\section*{Margin comments on the parabolic bound for steady currents}

\paragraph{The statement, with its conventions.}
A Markov jump process has finitely many states, joined into a connected network by channels $e$. Several channels may join the same two states. Each channel is oriented from a state $x_e$ to a different state $y_e$ and has constant rates $w_e^+>0$ along the orientation and $w_e^->0$ against it. With the steady distribution $\pi$, define
\begin{equation}
a_e^+=\pi_{x_e}w_e^+,\quad a_e^-=\pi_{y_e}w_e^-,\quad J_e=a_e^+-a_e^-,\quad F_e=\ln\frac{a_e^+}{a_e^-},\quad \sigma=\sum_e J_eF_e .
\label{eq:def}
\end{equation}
Here $\sigma$ is the entropy production rate in units of $k_B$. If $N_e^\pm$ counts the jumps through $e$ in each direction during a time $\tau$, the integrated current with constant real weights $d_e$ is
\begin{equation}
X_\tau=\sum_e d_e\,(N_e^+-N_e^-),\qquad J=\sum_e d_eJ_e\neq 0 .
\end{equation}
Let $\lambda(s)=\lim_{\tau\to\infty}\tau^{-1}\ln\langle e^{sX_\tau}\rangle$. Let $I(j)$ be the rate function of $X_\tau/\tau$, so that the probability of a value near $j$ decays as $e^{-\tau I(j)}$, and let $\mathrm{Var}\,X_\tau/\tau\to 2D$. The claims are
\begin{equation}
\lambda(s)\ge Js\left(1+\frac{sJ}{\sigma}\right),\qquad
I(j)\le\frac{\sigma\,(j-J)^2}{4J^2},\qquad
\frac{2D\sigma}{J^2}\ge 2 .
\label{eq:claims}
\end{equation}

\paragraph{Comment 1: may one divide by $\sigma$?}
Each term $J_eF_e=(a_e^+-a_e^-)(\ln a_e^+-\ln a_e^-)$ is non-negative, because the logarithm increases, and it is positive when $J_e\ne0$. Since $J\neq0$ requires some $J_e\ne0$, it follows that $\sigma>0$.

\paragraph{Comment 2: why $\lambda$ exists and generates the variance.}
Let $M_s$ be the matrix whose element $(y,x)$, $y\neq x$, sums the rates of the jumps $x\to y$, each multiplied by $e^{\pm sd_e}$ according to its direction. Its diagonal elements are $-r_x$, with $r_x$ the total exit rate of $x$. Then
\begin{equation}
\langle e^{sX_\tau}\rangle=\sum_y\left(e^{\tau M_s}\pi\right)_y .
\end{equation}
For real $s$ the Perron--Frobenius theorem gives $M_s$ a simple real eigenvalue with positive eigenvectors, larger than the real part of every other eigenvalue. This eigenvalue is $\lambda(s)$, and being simple it is analytic in $s$. In a small complex disc around $s=0$ its contribution still dominates, so $\tau^{-1}\ln\langle e^{sX_\tau}\rangle$ converges uniformly there, and its derivatives converge too. Hence $\lambda(0)=0$, $\lambda'(0)=J$ and $\lambda''(0)=2D$. Since $\lambda$ is finite and differentiable for all real $s$, the G\"artner--Ellis theorem gives
\begin{equation}
I(j)=\sup_s\,[\,sj-\lambda(s)\,].
\label{eq:GE}
\end{equation}

\paragraph{Comment 3: where an inequality enters.}
Compare the process with a second one on the same channels, with positive rates $\tilde w_e^\pm$, exit rates $\tilde r_x$ and the same initial distribution $\pi$. The ratio of their path probabilities obeys
\begin{equation}
\ln\frac{d\tilde P}{dP}=\sum_e\left[N_e^+\ln\frac{\tilde w_e^+}{w_e^+}+N_e^-\ln\frac{\tilde w_e^-}{w_e^-}\right]-\int_0^\tau(\tilde r_{x_t}-r_{x_t})\,dt .
\end{equation}
Writing the average over $P$ as one over $\tilde P$ and applying Jensen's inequality to the exponential gives
\begin{equation}
\langle e^{sX_\tau}\rangle=\left\langle e^{\,sX_\tau-\ln(d\tilde P/dP)}\right\rangle_{\tilde P}\ \ge\ \exp\left\langle sX_\tau-\ln\frac{d\tilde P}{dP}\right\rangle_{\tilde P} .
\end{equation}
Suppose that $\pi$ is stationary for the second process too, and let $q_e^+=\pi_{x_e}\tilde w_e^+$ and $q_e^-=\pi_{y_e}\tilde w_e^-$. The mean counts are then $\tau q_e^\pm$, and the mean of the time integral is $\tau\sum_e(q_e^++q_e^--a_e^+-a_e^-)$. Therefore
\begin{equation}
\lambda(s)\ge s\sum_e d_e(q_e^+-q_e^-)-\sum_e k_e,\qquad
k_e=\sum_{\pm}\left[q_e^\pm\ln\frac{q_e^\pm}{a_e^\pm}-q_e^\pm+a_e^\pm\right].
\label{eq:trial}
\end{equation}

\paragraph{Comment 4: which second process, and why it keeps $\pi$.}
Demand $q_e^+-q_e^-=cJ_e$ with one real number $c$ for all channels. The steady currents $J_e$ balance at every state, hence so do the currents $cJ_e$, and $\pi$ is stationary. The sum $q_e^++q_e^-$ is still free. If both fluxes are raised by the same amount, $k_e$ changes at the rate $\ln[q_e^+q_e^-/(a_e^+a_e^-)]$. Since $k_e$ is convex in the fluxes, its minimum at fixed difference lies at $q_e^+q_e^-=a_e^+a_e^-$. With
\begin{equation}
m_e=2\sqrt{a_e^+a_e^-},\qquad \phi_e(c)=\mathrm{arsinh}\frac{cJ_e}{m_e},\qquad q_e^\pm=\frac{m_e}{2}\,e^{\pm\phi_e(c)}
\end{equation}
both demands are met by positive fluxes for every $c$. At $c=1$ one recovers $q_e^\pm=a_e^\pm$, so $F_e=2\phi_e(1)$. The logarithms in (\ref{eq:trial}) are $\pm[\phi_e(c)-\phi_e(1)]$, and
\begin{equation}
k_e(c)=cJ_e\,[\phi_e(c)-\phi_e(1)]-m_e\cosh\phi_e(c)+m_e\cosh\phi_e(1).
\label{eq:cost}
\end{equation}

\paragraph{Comment 5: why a parabola lies above the cost, even far from $c=1$.}
An expansion about $c=1$ would not prove a bound for all $c$. Consider instead the difference
\begin{equation}
g_e(c)=\frac{(c-1)^2}{4}\,J_eF_e-k_e(c).
\end{equation}
For $J_e=0$ both terms vanish. Otherwise choose the orientation so that $J_e>0$. In the derivative of (\ref{eq:cost}) the terms with $\phi_e'(c)$ cancel, because $m_e\sinh\phi_e(c)=cJ_e$. This leaves $k_e'(c)=J_e[\phi_e(c)-\phi_e(1)]$, and with $F_e=2\phi_e(1)$,
\begin{equation}
g_e'(c)=J_e\,[\,c\,\phi_e(1)-\phi_e(c)\,].
\end{equation}
On $c\ge0$ the function $\phi_e$ is concave and starts from zero. It therefore lies above the chord $c\,\phi_e(1)$ for $0<c<1$ and below it for $c>1$. So $g_e$ falls up to $c=1$ and rises afterwards, and $g_e(1)=0$ gives $g_e(c)\ge0$ for $c\ge0$. Since $\phi_e$ is odd, $g_e'$ is odd and $g_e$ is even, which extends the result to negative $c$. Summing over the channels,
\begin{equation}
\sum_e k_e(c)\le\frac{\sigma}{4}\,(c-1)^2\qquad\mbox{for all real }c .
\label{eq:quad}
\end{equation}

\paragraph{Comment 6: the three claims in order.}
The second process has mean current $cJ$. Equations (\ref{eq:trial}) and (\ref{eq:quad}) give
\begin{equation}
\lambda(s)\ge scJ-\frac{\sigma}{4}(c-1)^2 .
\label{eq:c}
\end{equation}
The right side is largest at $c=1+2sJ/\sigma$, where it equals $sJ+s^2J^2/\sigma$. This is the first claim. A lower bound on $\lambda$ becomes an upper bound on $I$, because $\lambda$ enters (\ref{eq:GE}) with a minus sign:
\begin{equation}
I(j)\le\sup_s\left[s(j-J)-\frac{s^2J^2}{\sigma}\right]=\frac{\sigma(j-J)^2}{4J^2},
\end{equation}
with the maximum at $s=\sigma(j-J)/(2J^2)$. For the third claim, the function $\lambda(s)-sJ-s^2J^2/\sigma$ is non-negative and vanishes at $s=0$. It has a minimum there, so its second derivative satisfies $2D-2J^2/\sigma\ge0$. Multiplication by $\sigma/J^2$ gives $2D\sigma/J^2\ge2$.

\paragraph{Comment 7: the same steps for an overdamped diffusion.}
Let $x$ move on a torus with probability current $fp-B\nabla p$, where $f(x)$ and the symmetric, positive definite matrix $B(x)$ are smooth. Let $\pi v$ be the steady probability current, which is divergence-free, and
\begin{equation}
\sigma=\int\pi\,v\cdot B^{-1}v\,dx,\qquad X_\tau=\int_0^\tau g(x_t)\circ dx_t,\qquad J=\int g\cdot v\,\pi\,dx\neq0,
\end{equation}
with smooth $g$ and the midpoint (Stratonovich) product. The tilted generator is elliptic on a compact space, so the Krein--Rutman theorem takes the place of Perron--Frobenius in Comment 2. As second process take the drift $f+(c-1)v$ with the same $B$. In the distribution $\pi$ its probability current is $\pi v+(c-1)\pi v=c\,\pi v$. Hence $\pi$ is stationary and the mean of $X_\tau/\tau$ is $cJ$. The noise has covariance $2B\,dt$, so by Girsanov's theorem a change $\delta f$ of the drift costs relative entropy at the rate
\begin{equation}
\frac14\int\pi\,\delta f\cdot B^{-1}\delta f\,dx=\frac{\sigma}{4}(c-1)^2 .
\end{equation}
This is (\ref{eq:c}) again, and Comment 6 applies unchanged.

\paragraph{Comment 8: which current reaches the bound near equilibrium.}
Let the rates of the jump process depend analytically on a driving parameter $z$, with all $F_e=0$ at $z=0$ and some $F_e$ of first order in $z$. Choose $d_e=F_e$, so that $J=\sigma$. An element of $M_s$ for a jump through $e$ along its orientation is $w_e^+(a_e^+/a_e^-)^s$. Replacing $s$ by $-1-s$ turns it into
\begin{equation}
w_e^+\left(\frac{a_e^-}{a_e^+}\right)^{1+s}=\frac{\pi_{y_e}}{\pi_{x_e}}\;w_e^-\left(\frac{a_e^-}{a_e^+}\right)^{s},
\end{equation}
which is the element for the reverse jump times $\pi_{y_e}/\pi_{x_e}$. Thus $M_{-1-s}=\Pi M_s^{T}\Pi^{-1}$ with $\Pi=\mathrm{diag}(\pi)$. The two matrices share their eigenvalues, and $\lambda(-1-s)=\lambda(s)$. In particular $\lambda(-1)=\lambda(0)=0$.

The weights are of order $z$, so $\lambda(s)=\Lambda_z(zs)$, where $\Lambda_z$ belongs to the weights $F_e/z$ and has bounded derivatives near the origin as $z\to0$. Taylor's theorem at $s=-1$ then reads
\begin{equation}
0=-\sigma+\frac{2D}{2}+O(z^3),\qquad\mbox{so}\qquad 2D=2\sigma+O(z^3).
\end{equation}
From $J_e=m_e\sinh(F_e/2)$ one has $\sigma=\sum_e m_eF_e^2/2+O(z^3)$, which is of order $z^2$ with a positive coefficient. Therefore $2D\sigma/J^2=2D/\sigma\to2$. A constant factor in the weights cancels in this ratio, so every current proportional to entropy production saturates the bound in linear response.

\paragraph{Comment 9: silver ions in a driven oxide, with numbers.}
Take a model memory oxide in which one Ag$^+$ ion of charge $e$ hops on a ring of three or more equivalent sites, with a dc field $\mathcal E$ acting along the path. The hop length is an assumed $b=$ 0.3 nm, the barrier an assumed $E_b=$ 0.5 eV and the attempt frequency an assumed $\nu=$ 10¹² s$^{-1}$. The conditions are $T=$ 300 K and $\mathcal E=$ 2 × 10⁶ V/cm. The rates along and against the field are
\begin{equation}
k_\pm=\nu\exp\left(-\frac{E_b}{k_BT}\pm\frac{f}{2}\right),\qquad f=\frac{e\mathcal E b}{k_BT}.
\end{equation}
By symmetry $\pi$ is uniform, and every channel has $F_e=f$. Let $X_\tau$ be the net number of hops along the field, so $d_e=1$. The uniform vector is a positive eigenvector of $M_s$, and its eigenvalue is
\begin{equation}
\lambda(s)=k_+(e^s-1)+k_-(e^{-s}-1).
\end{equation}
Differentiation gives $J=k_+-k_-$ and $2D=k_++k_-$, while (\ref{eq:def}) gives $\sigma=fJ$. Hence
\begin{equation}
\frac{2D\sigma}{J^2}=f\coth\frac f2 ,
\end{equation}
which tends to 2 as $f\to0$, in agreement with Comment 8.

How closely does the parabola follow the full rate function away from the mean current? The plot shows $I(j)/\sigma$ for the hopping ring, obtained from $\lambda(s)$ through (\ref{eq:GE}), against $j/J$ at three fixed values of $f$, together with the bound $(j/J-1)^2/4$. Each curve touches the parabola at $j=J$ and $j=-J$ and lies below it elsewhere, by a margin that grows with $f$.

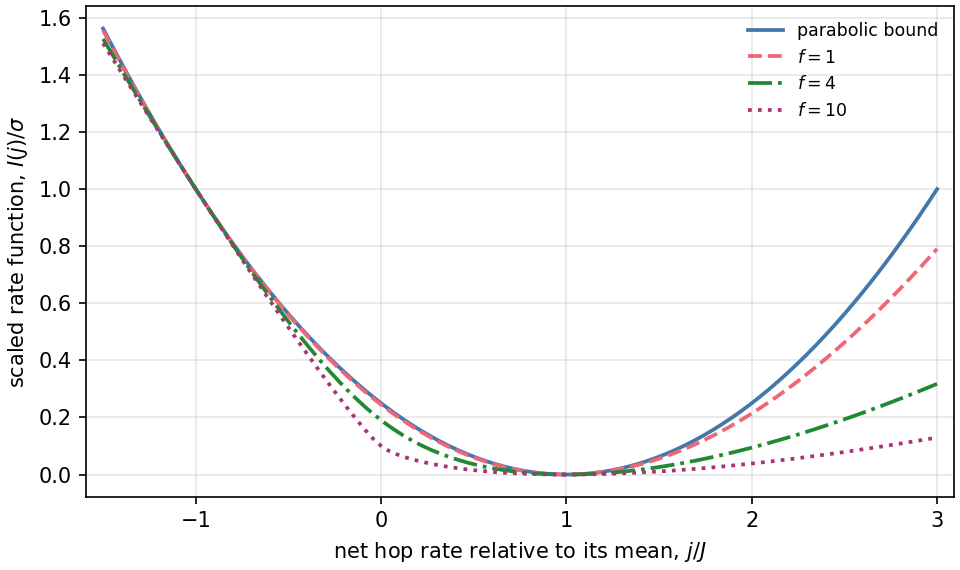

For the model, $f=$ 2.32, $J=$ 1.15 × 10⁴ s$^{-1}$, $2D=$ 1.40 × 10⁴ s$^{-1}$ and $\sigma=$ 2.66 × 10⁴ s$^{-1}$. The uncertainty product is 2.83, above the bound of 2.

Now ask for the net hop number with a relative standard deviation $\varepsilon=$ 1\%. Using the long-time variance $2D\tau$, this takes
\begin{equation}
\tau=\frac{2D}{J^2\varepsilon^2},\qquad
k_BT\,\sigma\tau=\frac{k_BT}{\varepsilon^2}\,\frac{2D\sigma}{J^2}\ \ge\ \frac{2k_BT}{\varepsilon^2}.
\end{equation}
The time is 1.06 s. The heat released is $k_BT\sigma\tau=e\mathcal E b\,J\tau=$ 731 eV, and the uncertainty relation demands at least 517 eV.